# Saturated channelled dose: antimony into silicon

**Lecturer:** A silicon layer, crystalline at the start, amorphises under the antimony beam that is being implanted through it. Here is the problem.

> **Problem.** Sb ions strike a Si crystal along a channelling direction. In the virgin crystal a fraction $p_0$ = 0.2 of them channels (assumed). Each incident ion, channelled or not, amorphises an area $A$ = 5 nm² of the near-surface layer by direct impact (assumed). The total implanted dose is $\Phi$ = 10¹⁴ cm⁻².
>
> (a) At what value does the channelled dose saturate?
> (b) How large is it at the given $\Phi$, and at what total dose does it reach the fraction $q$ = 0.9 of saturation?
> (c) With the same $A$ and $p_0$, what is the saturated value if one overlap is needed to amorphise a point? What is it if direct impact is joined by defect-stimulated amorphisation with an assumed cross-section $s_s$ = 10 nm²?

The premises are these. Impacts are random, independent and laterally uniform. Damage doesn't recover. With $f$ the amorphous area fraction of the layer, an arriving ion channels with probability $p_0(1-f)$. "Channelled dose" means the number of ions per area that enter channels.

**Student:** Why integrate anything? A fraction $p_0$ channels, so the channelled dose is $p_0\Phi$, which is 2.00 × 10¹³ cm⁻².

**Lecturer:** That holds $f$ at zero for the whole implant. Let $\phi$ be the dose delivered so far. The next increment $d\phi$ adds $p_0(1-f)\,d\phi$, so

$$D(\Phi)=p_0\int_0^{\Phi}\bigl[1-f(\phi)\bigr]\,d\phi .$$

We need the crystalline fraction $1-f$ as a function of dose.

**Student:** Each ion amorphises $A$, so $f=A\phi$ until the layer is full at $\phi=1/A$.

**Lecturer:** That would require the impact areas to tile the surface without overlap, but the impacts are random. The mean number of impact areas covering a point is $A\phi$, and the actual number is Poisson distributed:

$$P_k=\frac{(A\phi)^k}{k!}\,e^{-A\phi}.$$

In the Gibbons convention, $m$ is the number of overlaps needed, so a point turns amorphous at its hit number $m+1$. It is still crystalline after $0,1,\dots,m$ hits:

$$1-f=\sum_{k=0}^{m}\frac{(A\phi)^k}{k!}\,e^{-A\phi}.$$

**Student:** Then the sum has to be integrated to infinite dose. Why should that be finite?

**Lecturer:** Substitute $u=A\phi$ in each term:

$$\int_0^\infty\frac{(A\phi)^k}{k!}e^{-A\phi}\,d\phi=\frac{1}{A\,k!}\int_0^\infty u^k e^{-u}\,du=\frac1A .$$

There are $m+1$ terms, each worth $1/A$. Hence

$$D_\infty=\frac{p_0\,(m+1)}{A}.$$

The units agree: $p_0$ and $m$ are pure numbers, and $1/A$ is a number per area.

## Part (a)

**Student:** Direct impact means one hit is enough, so $m=0$ and $D_\infty=p_0/A$.

**Lecturer:** Yes. Convert the area first: $A$ = 5 nm² = 5.00 × 10⁻¹⁴ cm². Then

$D_\infty=p_0/A$ = 0.2 / (5.00 × 10⁻¹⁴ cm²) = **4.00 × 10¹² cm⁻²**.

## Part (b)

**Student:** But the implant stops at a finite dose. You integrated to infinity.

**Lecturer:** For $m=0$ the crystalline fraction is $e^{-A\phi}$, and stopping at $\Phi$ gives

$$D(\Phi)=\frac{p_0}{A}\left(1-e^{-A\Phi}\right).$$

The exponent is $A\Phi$ = (5.00 × 10⁻¹⁴ cm²)(10¹⁴ cm⁻²) = 5, a pure number. So $D(\Phi)$ = **3.973 × 10¹² cm⁻²**. Your first estimate, $p_0\Phi$, is too large by a factor of 5.03.

**Student:** Surely if I double the total dose, I still double the channelled part?

**Lecturer:** Subtract the two values:

$$D(2\Phi)-D(\Phi)=\frac{p_0}{A}\left(e^{-A\Phi}-e^{-2A\Phi}\right).$$

That is 2.68 × 10¹⁰ cm⁻². The second half of the doubled implant meets a layer whose crystalline fraction has already fallen to 0.00674 at its start.

For the second question, set $D(\Phi_q)=q\,D_\infty$. Then $1-e^{-A\Phi_q}=q$, and

$$\Phi_q=-\frac{\ln(1-q)}{A}.$$

With the numbers, $\Phi_q$ = 2.30 / (5.00 × 10⁻¹⁴ cm²) = **4.61 × 10¹³ cm⁻²**. The channelling probability $p_0$ has cancelled.

## Part (c)

**Student:** One overlap means $m=1$, so the result doubles.

**Lecturer:** At the same $A$ and $p_0$, yes: $2p_0/A$ = **8.00 × 10¹² cm⁻²**. Each point now waits for two hits, and the mean dose per wait is $1/A$.

**Student:** And for the stimulated law I must first solve a nonlinear differential equation?

**Lecturer:** You can avoid solving it. Let $s_a$ be the direct-impact cross-section and $s_s$ the stimulated one. The law is

$$\frac{df}{d\phi}=(1-f)(s_a+s_s f),\qquad f(0)=0 .$$

The factor $1-f$ is the one in our integral. Rearranged,

$$(1-f)\,d\phi=\frac{df}{s_a+s_s f}.$$

**Student:** Then the upper limit is $f=1$. How do you know the layer gets there?

**Lecturer:** With $s_a>0$ and $s_s\ge0$, the rate is at least $s_a(1-f)$. Therefore $1-f\le e^{-s_a\phi}$, which tends to zero. For $s_s>0$,

$$D_\infty=p_0\int_0^1\frac{df}{s_a+s_s f}=\frac{p_0}{s_s}\ln\!\left(1+\frac{s_s}{s_a}\right).$$

Take $s_a=A$. The ratio $s_s/s_a$ is 2, and $s_s$ = 1.00 × 10⁻¹³ cm², so

$D_\infty$ = [0.2 / (1.00 × 10⁻¹³ cm²)] × ln(1 + 2) = **2.20 × 10¹² cm⁻²**.

**Student:** That's smaller than in (a). Is it a different physical limit?

**Lecturer:** It is smaller because stimulation speeds up the loss of crystal: $\ln(1+x)<x$ for $x>0$. The direct-impact limit is shared. As $s_s\to0$, $\ln(1+s_s/s_a)/s_s\to1/s_a$, and the result returns to $p_0/s_a=p_0/A$.

Integrating the crystalline fraction up to a finite dose $\Phi$, as in part (b), gives the channelled dose plotted here for all three laws, with $p_0$ = 0.2, $A=s_a$ = 5 nm² and, for the stimulated law, $s_s$ = 10 nm² held fixed. The curves leave the origin with the same slope and then level off, the one-overlap curve highest and the defect-stimulated curve lowest.

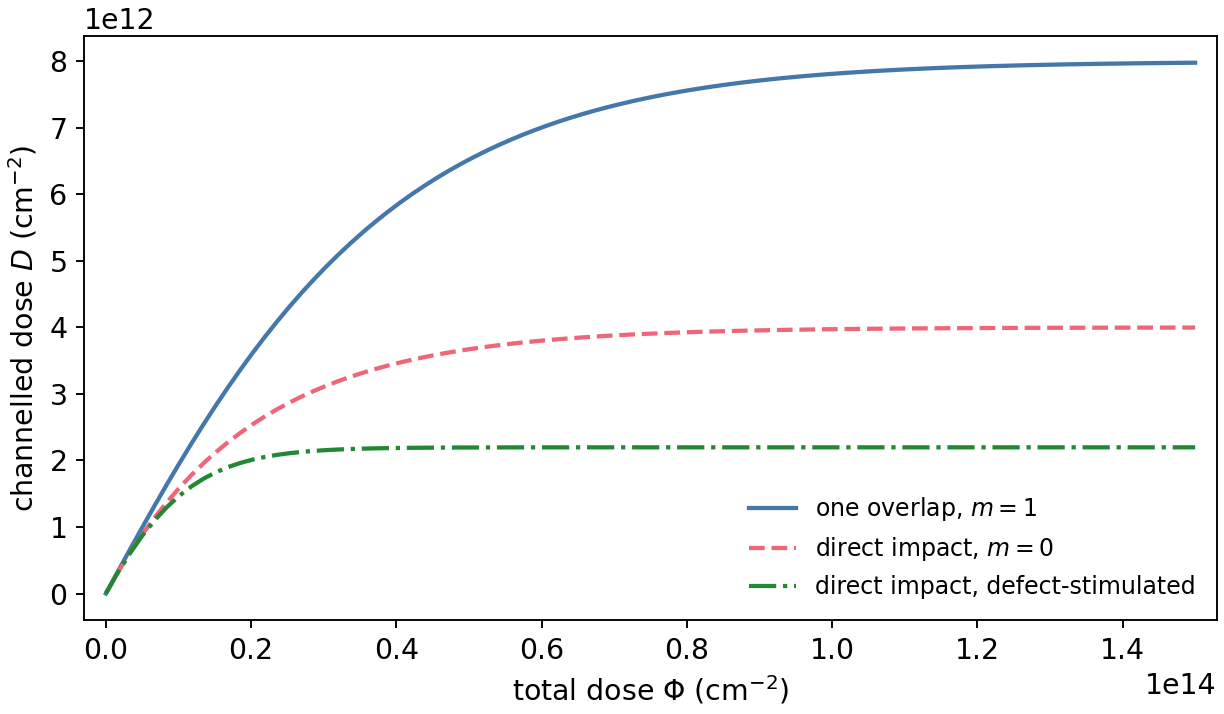

## One premise challenged

**Student:** I still object. You let a channelled ion amorphise as much area as any other. Suppose it amorphises nothing in this layer.

**Lecturer:** Then the premise changes, and so does the answer. Keep direct impact, but assign $A$ to unchannelled ions alone, and assume that they strike crystalline points at the layer's average rate. With $g=1-f$, the unchannelled fraction of the beam is $1-p_0g$, so

$$\frac{dg}{d\phi}=-A\,g\,(1-p_0g),\qquad g(0)=1 .$$

For $0<p_0<1$ the bracket is at least $1-p_0>0$, so $g$ falls to zero. The same change of variable gives

$$D_\infty'=\int_0^1\frac{p_0\,dg}{A(1-p_0g)}=-\frac{\ln(1-p_0)}{A}.$$

With the same assumed values, this is 4.46 × 10¹² cm⁻², or 1.12 times the answer to (a).

**Student:** So it still saturates, but higher.

**Lecturer:** Yes, because fewer ions do damage while crystal remains. Under the premises of the original problem, the answers are:

| Amorphisation law | Saturated channelled dose | Value (cm⁻²) |
|---|---|---|
| Direct impact, $m=0$ | $p_0/A$ | 4.00 × 10¹² |
| One overlap, $m=1$ | $2p_0/A$ | 8.00 × 10¹² |
| Direct impact, defect-stimulated | $(p_0/s_s)\ln(1+s_s/s_a)$ | 2.20 × 10¹² |

These values belong to the model with its assumed $p_0$, $A$ and $s_s$.